# Square-root advance of the carbon-vacancy-free layer, and the width of its front

## The problem

A model silicon carbide drift layer for a bipolar device is oxidised at 1400 °C for 4 h. How deep is the layer in which the carbon-vacancy density has fallen below the target $V_T$ = 10¹¹ cm⁻³?

The model has these premises.

- Depth $x$ is measured from the surface into the layer, which is thick enough to be treated as unbounded.
- Vacancies are immobile and start with the uniform assumed density $N_V$ = 10¹³ cm⁻³.
- Oxidation holds the carbon-interstitial density at the surface at the assumed value $C_s$ = 2 × 10¹¹ cm⁻³. The layer contains no interstitials at the start.
- Interstitials diffuse with the assumed diffusivity $D$ = 5 × 10⁻⁹ cm²/s.
- An interstitial that comes within the assumed capture radius $R$ = 0.5 nm of a vacancy annihilates it at once. There are no other sources or sinks.

The surface recession is left out of the model. All depths and times below belong to this model with its assumed parameters.

The capture radius fixes a rate constant. Around one vacancy, the steady interstitial density that vanishes at $r=R$ and tends to $C$ far away is $C(1-R/r)$. The inflow through the sphere $r=R$ is
$$4\pi R^2 D\,\frac{C}{R}=kC,\qquad k=4\pi RD .$$
Each vacancy is therefore annihilated at the rate $kC$, and each interstitial at the rate $kV$, where $V$ is the local vacancy density. This treats the vacancies as independent sinks, with $R$ much smaller than their spacing.

## Wrong attempt: the depth it reaches is false

**Line 1.** An interstitial among untouched vacancies survives for a mean time $1/(kN_V)$ = 31.8 s. The oxidation lasts 4 h.

**Line 2.** The survival time is tiny compared with the oxidation time, so annihilation is instantaneous and the front is a step: no vacancies above depth $s$, all of them below it.

**Line 3.** Since $C_s\ll N_V$, the interstitial profile above the step is quasi-steady. It is the straight line $C=C_s(1-x/s)$, which delivers the flux $DC_s/s$ to the step.

> **Pause and predict.** What does the step do with this flux?

**Line 4.** Each arriving interstitial removes one vacancy, so
$$N_V\frac{ds}{dt}=\frac{DC_s}{s}\quad\Rightarrow\quad s=\sqrt{\frac{2DC_st}{N_V}} .$$

**Line 5.** With the numbers inserted, $s$ = 17.0 µm. The attempt concludes that the vacancy density is below target down to this depth. **This answer is wrong.**

## The symptom

Test the answer where the supply of interstitials is best: at the surface.

> **Pause and predict.** How fast does a vacancy density fall at $x=0$, where $C=C_s$ throughout?

The rate law there is $dV/dt=-kC_sV$, so
$$V(0,t)=N_V\,e^{-kC_st}.$$
By the maximum principle for diffusion with loss, $C$ nowhere exceeds $C_s$. Hence no other depth can be cleaned faster than the surface.

The surface itself reaches the target at
$$t_q=\frac{q}{kC_s},\qquad q=\ln\frac{N_V}{V_T},$$
which is 2.04 h. At this moment the layer below target has zero thickness. The square-root formula, evaluated at the same moment, claims 12.1 µm. The two statements contradict each other, and the surface result follows directly from the rate law.

## The faulty line

Lines 1, 3 and 4 hold up: line 1 is a correct number, and lines 3 and 4 follow once a step exists. The fault is in **line 2**. It compares two times, whereas a step requires a comparison of two lengths.

> **Pause and predict.** How far does an interstitial penetrate among untouched vacancies before it is annihilated?

There the quasi-steady balance is $DC''=kN_VC$. Its decaying solution is $C\propto e^{-x/\delta}$ with
$$\delta=\sqrt{\frac{D}{kN_V}}=\frac{1}{\sqrt{4\pi RN_V}} .$$
In the model, $\delta$ = 3.99 µm. Annihilation on contact does not make this length zero, because the interstitial must first find a vacancy. The diffusivity cancels, so faster diffusion at fixed $R$ and $N_V$ does not change this length.

The length to compare with $\delta$ is the depth $s$:
$$\frac{s^2}{\delta^2}=2kC_st .$$
A sharp front thus requires $kC_st\gg1$. The relevant time is $1/(kC_s)$, the life of a vacancy at the surface, which is 26.5 min. Line 2 used the life of an interstitial, which is shorter by the factor $C_s/N_V$.

## The mended derivation

### Step 1: keep the finite front

The balances for both species are
$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2}-kCV,\qquad \frac{\partial V}{\partial t}=-kCV .$$
Set $c=C/C_s$, $v=V/N_V$, $\xi=x/\delta$ and $\tau=kC_st$. Then
$$\frac{C_s}{N_V}\frac{\partial c}{\partial\tau}=\frac{\partial^2c}{\partial\xi^2}-cv,\qquad \frac{\partial v}{\partial\tau}=-cv .$$
The premise $C_s\ll N_V$ is now used: the left side of the first equation is dropped, as in the limit $C_s/N_V\to0$. What remains is $c''=cv$, where a prime means $\partial/\partial\xi$.

### Step 2: add up the exposure

> **Pause and predict.** The second equation can be integrated in time at each depth. Which quantity should be introduced?

Introduce the exposure $\Phi(\xi,\tau)=\int_0^\tau c\,d\tau'$. The second equation gives $v=e^{-\Phi}$. Because $c''=cv=-\partial v/\partial\tau$, integration of $c''$ over time gives
$$\Phi''=1-e^{-\Phi},\qquad \Phi(0,\tau)=\tau,\qquad \Phi(\infty,\tau)=0 .$$
Two coupled partial differential equations have become one ordinary differential equation, with time entering through the surface value.

### Step 3: integrate over depth

Multiply by $\Phi'$ and integrate from infinite depth, where $\Phi$ and $\Phi'$ vanish:
$$\tfrac12\Phi'^2=\Phi+e^{-\Phi}-1 .$$
The exposure decreases with depth, so $\Phi'=-G(\Phi)$ with
$$G(\phi)=\sqrt{2(\phi+e^{-\phi}-1)} .$$
The depth at which the exposure has the value $\Phi$ is therefore
$$x=\delta\int_{\Phi}^{\tau}\frac{d\phi}{G(\phi)} .$$

As a check, differentiate this relation with respect to $\tau$ at fixed $x$. The result is $c=\partial\Phi/\partial\tau=G(\Phi)/G(\tau)$. It equals 1 at the surface, and since $GG'(\Phi)=1-e^{-\Phi}$, two derivatives in depth return $c''=c\,e^{-\Phi}=cv$, as required.

### Step 4: insert the target

The target $V=V_T$ means $\Phi=q$. For $\tau<q$ no depth has reached it, in agreement with the symptom. For $\tau\ge q$ the depth below target is
$$x_c=\delta\int_q^\tau\frac{d\phi}{G(\phi)} .$$

> **Pause and predict.** Which term of $G$ is small over this whole range?

Here $e^{-\phi}\le V_T/N_V$. Dropping it for $q>1$ leaves an elementary integral:
$$x_c\simeq\sqrt2\,\delta\left(\sqrt{\tau-1}-\sqrt{q-1}\right).$$
With $2\delta^2\tau=s^2$ this becomes
$$\boxed{\,x_c\simeq\sqrt{s^2-2\delta^2}-\delta\sqrt{2(q-1)}\,},\qquad s=\sqrt{\frac{2DC_st}{N_V}} .$$

The dropped term has its largest relative effect on the integrand at $\phi=q$. The boxed expression therefore exceeds the integral by at most the fraction $V_T/[2N_V(q-1)]$ of its own value, which is 0.14 % here.

For fixed $q$ and $s/\delta\to\infty$, the ratio $x_c/s$ tends to 1. The square-root law is thus the sharp-front limit of the mended result.

## The size of the error

After 4 h the mended depth is $x_c$ = 5.29 µm, whereas the wrong attempt gave 17.0 µm. The attempt overstates the depth by a factor of 3.21.

The vacancy profile at that time, from the integral of step 3, shows why:

| Remaining fraction $V/N_V$ | Depth in µm |
|---|---|
| 1/100 | 5.29 |
| 1/10 | 9.52 |
| 1/2 | 15.4 |
| 9/10 | 23.3 |

The distance between the depths for 1/10 and 9/10 is more than half of $s$. A step is a poor description of this profile.

> **Pause and predict.** Would a count of all removed vacancies reveal the error as clearly?

The number removed per area is
$$N_V\delta\int_0^\infty(1-v)\,d\xi=N_V\delta\int_0^\infty\Phi''\,d\xi=N_V\delta\,G(\tau).$$
Divided by $N_V$, this is an equivalent depth of 16.0 µm, which lies 5.7 % below $s$. The count is much closer to the step result than the target depth is. The front spreads the removal over depth, so a nearly correct total can coexist with a badly wrong clean layer.

Longer oxidations of the same model layer give:

| Time in h | Step formula $s$ in µm | Mended depth $x_c$ in µm | Ratio $s/x_c$ |
|---|---|---|---|
| 4 | 17.0 | 5.29 | 3.21 |
| 16 | 33.9 | 22.8 | 1.49 |
| 64 | 67.9 | 56.9 | 1.19 |

The ratio falls towards 1, but the difference $s-x_c$ does not vanish. It tends to $\delta\sqrt{2(q-1)}$ = 10.7 µm, since $s-\sqrt{s^2-2\delta^2}\to0$.

The plot below shows both depths against oxidation time, for $N_V$ = 10¹³ cm⁻³, $V_T$ = 10¹¹ cm⁻³, $C_s$ = 2 × 10¹¹ cm⁻³, $D$ = 5 × 10⁻⁹ cm²/s and $R$ = 0.5 nm. The step formula rises from the start, whereas the mended depth stays at zero until the surface reaches the target at 2.04 h. From then on both curves climb, and the gap between them narrows only slightly.

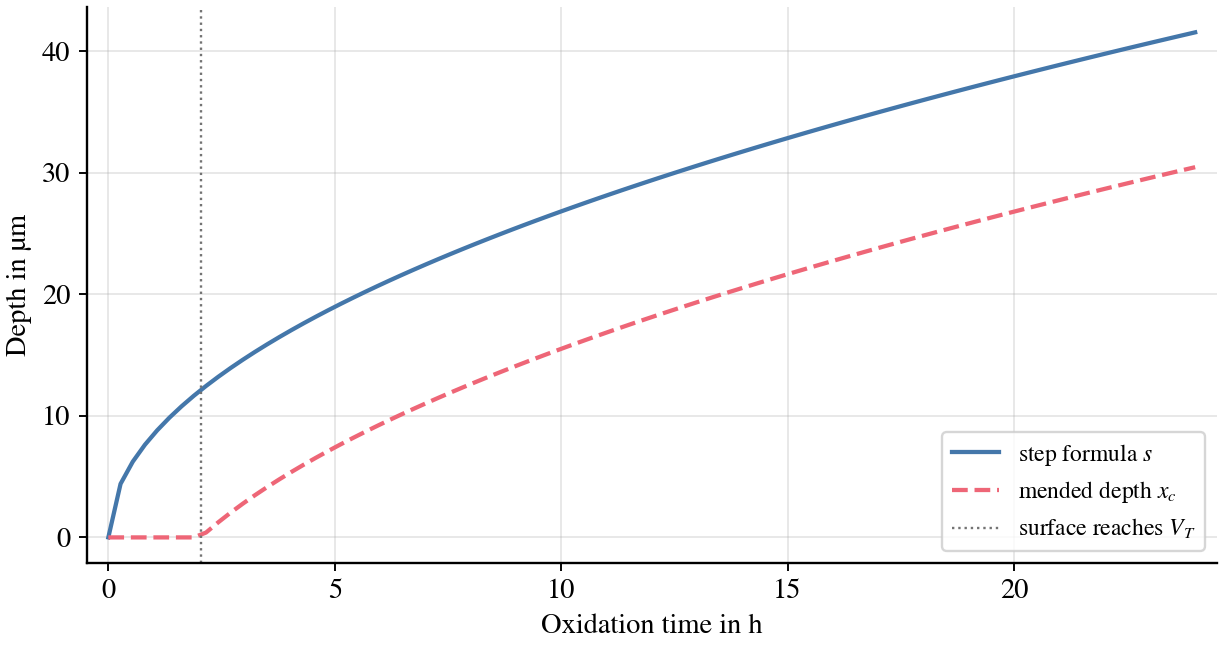

## Your turn: plan the oxidation time

How long must the oxidation last for the layer below target to reach the 17.0 µm that the wrong attempt promised after 4 h?

> **Pause and predict.** Is it enough to add a fixed number of hours, whatever the depth wanted?

Solve the boxed result for time, with $X$ the depth wanted:
$$t=\frac{N_V}{2DC_s}\left[\left(X+\delta\sqrt{2(q-1)}\right)^2+2\delta^2\right].$$
The square contains a cross term proportional to $X$, so the extra time grows with the depth wanted. For the depth in question the formula gives 11.1 h instead of 4 h.

Before using the square-root law for a target density, compute $\delta=1/\sqrt{4\pi RN_V}$ and compare $\delta\sqrt{2(q-1)}$ with $s$. The law gives the target depth when $s$ is much larger than both this offset and $\delta$.